In its vibrational ground state a diatomic has a mean internuclear distance $r_z$ that lies outside the potential minimum $r_e$. For a Morse well of depth $D$ and range parameter $a$, the leading-order shift is $r_z-r_e\simeq\tfrac32au^2$, where $u^2$ is the harmonic zero-point mean-square amplitude. Since $a^2u^2=1/(2\lambda)$, a single number, $\lambda=\sqrt{2\mu D}/(a\hbar)$ with $\mu$ the reduced mass, decides how good this is.

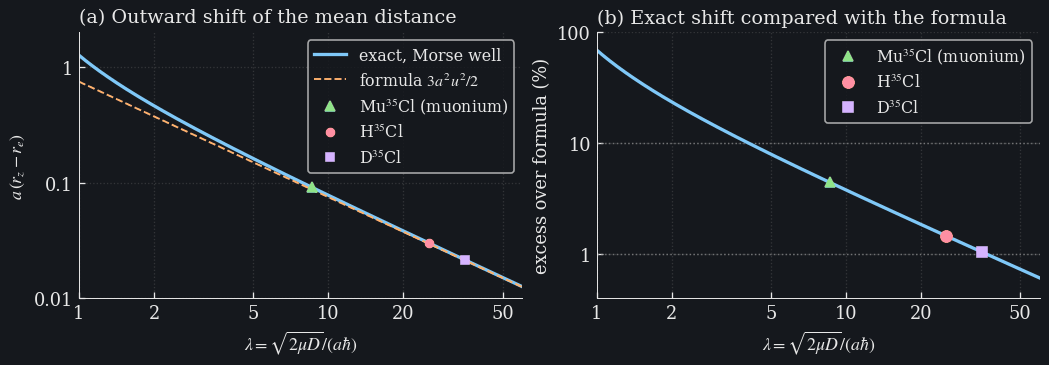

In panel (b), the curve falls through the 10% line near $\lambda=4$; from there upward the formula is good to 10% or better. Accuracy of 1% begins just to the right of the DCl square.

The markers share one well, a Morse curve fitted to coupled-cluster energies of HCl near its minimum, so only $\mu$ moves them. Even muonium, with about a ninth of the mass of H, stays on the safe side of the 10% line. To bring HCl itself from $\lambda\approx25$ down to 4 at fixed $a$, the well would have to be shallower by a factor of $(25/4)^2\approx39$.

These percentages belong to the Morse form: the quartic constant enters at the order of the excess, and in another well it may differ.